Dear Marta,

Two mean square displacements are enough to weigh a particle and find its drag. Here is the problem, with data made up for this exercise and rounded as readings would be.

\textbf{Problem.} Neutral silicon spheres of diameter $d=$ 20 nm move in still argon at 100 Pa and 300 K. Along one horizontal axis, the mean square displacement $M(t)$ is

\begin{itemize}
\item $M_1=$ 434 $\mu$m$^2$ after $t_1=$ 40 $\mu$s;
\item $M_2=$ 1220 $\mu$m$^2$ after $2t_1=$ 80 $\mu$s.
\end{itemize}

The readings come from independent batches of identical spheres, each with a relative standard error $\sigma=$ 1\%. Find the relaxation time $\tau$, the diffusion coefficient $D$, the mass $m$ and the ratio $\mu/C$ of gas viscosity to slip correction. Treat $d$, $T$ and the times as exact.

\textbf{Model.} Take linear drag $-\zeta v$ with $\zeta=3\pi\mu d/C$, white thermal noise and a thermalised initial velocity. With $\tau=m/\zeta$, the velocity correlation is $(k_BT/m)e^{-s/\tau}$ at lag $s\ge0$. Integrating it twice gives
\begin{equation}
M(t)=\frac{2k_BT}{m}\int_0^t (t-s)e^{-s/\tau}\,ds
=2D\left[t-\tau\left(1-e^{-t/\tau}\right)\right],
\end{equation}
where
\begin{equation}
D=\frac{k_BT}{\zeta}=\frac{k_BT\,C}{3\pi\mu d},\qquad \tau=\frac{mD}{k_BT}.
\end{equation}

\textbf{Inversion.} Let $u=t_1/\tau$ and $g(u)=u-1+e^{-u}$. Then $M_1=2D\tau g(u)$, and $D$ cancels from the ratio:
\begin{equation}
r=\frac{M_2}{M_1}=\frac{g(2u)}{g(u)}=2+\frac{(1-e^{-u})^2}{g(u)}.
\end{equation}
Its slope is
\begin{equation}
\frac{dr}{du}=-\frac{2e^{-u}(1-e^{-u})(\sinh u-u)}{g(u)^2}<0 ,
\end{equation}
because $\sinh u>u$ for $u>0$. So $r$ falls steadily from 4 (ballistic limit) to 2 (diffusive limit), and each value between them fixes one $u$. Your ratio, 2.81, gives $u=$ 1.56. The parameters follow from
\begin{equation}
\tau=\frac{t_1}{u},\quad D=\frac{M_1u}{2t_1g(u)},\quad
m=\frac{k_BT\tau}{D},\quad \frac{\mu}{C}=\frac{k_BT}{3\pi dD}.
\end{equation}

\textbf{Errors.} Let $\epsilon_1,\epsilon_2$ be small relative errors of $M_1,M_2$, and define
\begin{equation}
S=-\frac{d\ln r}{d\ln u},\qquad B=\frac{d\ln g}{d\ln u}=\frac{u(1-e^{-u})}{g(u)}.
\end{equation}
Since $\delta\ln r=\epsilon_2-\epsilon_1$, we have $\delta\ln u=-(\epsilon_2-\epsilon_1)/S$. To first order,
\begin{align}
\delta\ln\tau&=(\epsilon_2-\epsilon_1)/S,\\
\delta\ln D&=(1-a)\epsilon_1+a\epsilon_2,& a&=(B-1)/S,\\
\delta\ln m&=-(1+b)\epsilon_1+b\epsilon_2,& b&=(2-B)/S.
\end{align}
Independence of the readings turns these into relative standard errors:
\begin{equation}
\sigma_\tau=\frac{\sqrt2\,\sigma}{S},\quad
\sigma_D=\sigma\sqrt{(1-a)^2+a^2},\quad
\sigma_m=\sigma\sqrt{(1+b)^2+b^2}.
\end{equation}
Here $S=$ 0.222 and $B=$ 1.60.

Early readings favour the mass and late ones the diffusion coefficient, while $\tau$ is best determined in between. The curves show the three relative standard errors against $u=t_1/\tau$, with the second reading always at $2t_1$ and $\sigma=$ 1\% for each reading. Your readings, at the vertical line $u=$ 1.56, lie close to both the minimum of $\sigma_\tau$ and the crossing of $\sigma_D$ and $\sigma_m$.

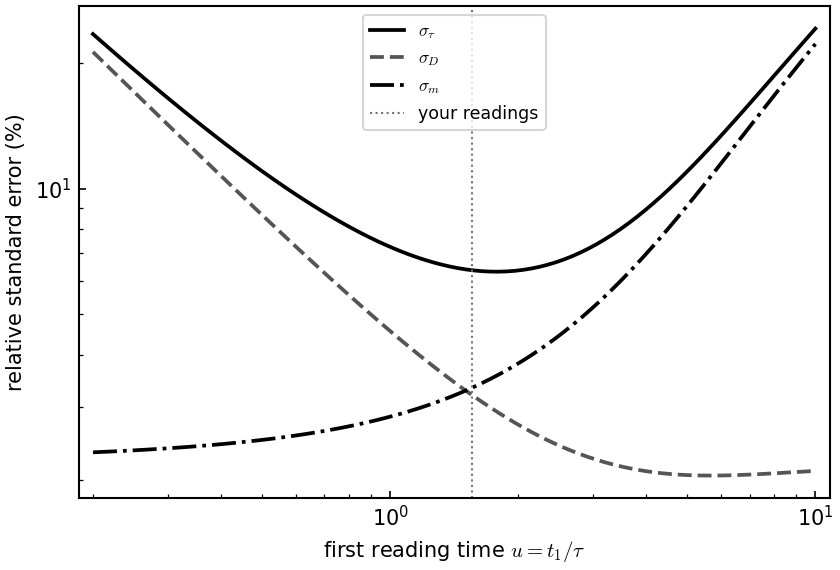

\textbf{Answer.}
\begin{itemize}
\item $\tau=$ 25.7 $\mu$s, with relative error 6.4\%;
\item $D=$ 0.110 cm$^2$/s, with 3.2\%;
\item $m=$ 9.67 × 10⁻²¹ kg, with 3.3\%;
\item $\mu/C=$ 2.00 × 10⁻⁹ Pa s, with 3.2\%, as it varies as $1/D$.
\end{itemize}

Do not compute the mass error by treating $\tau$ and $D$ as independent: that would give 7.1\%. Both come from the same two readings, their errors are positively correlated, and part of the error cancels in $\tau/D$.

Yours,

Henrik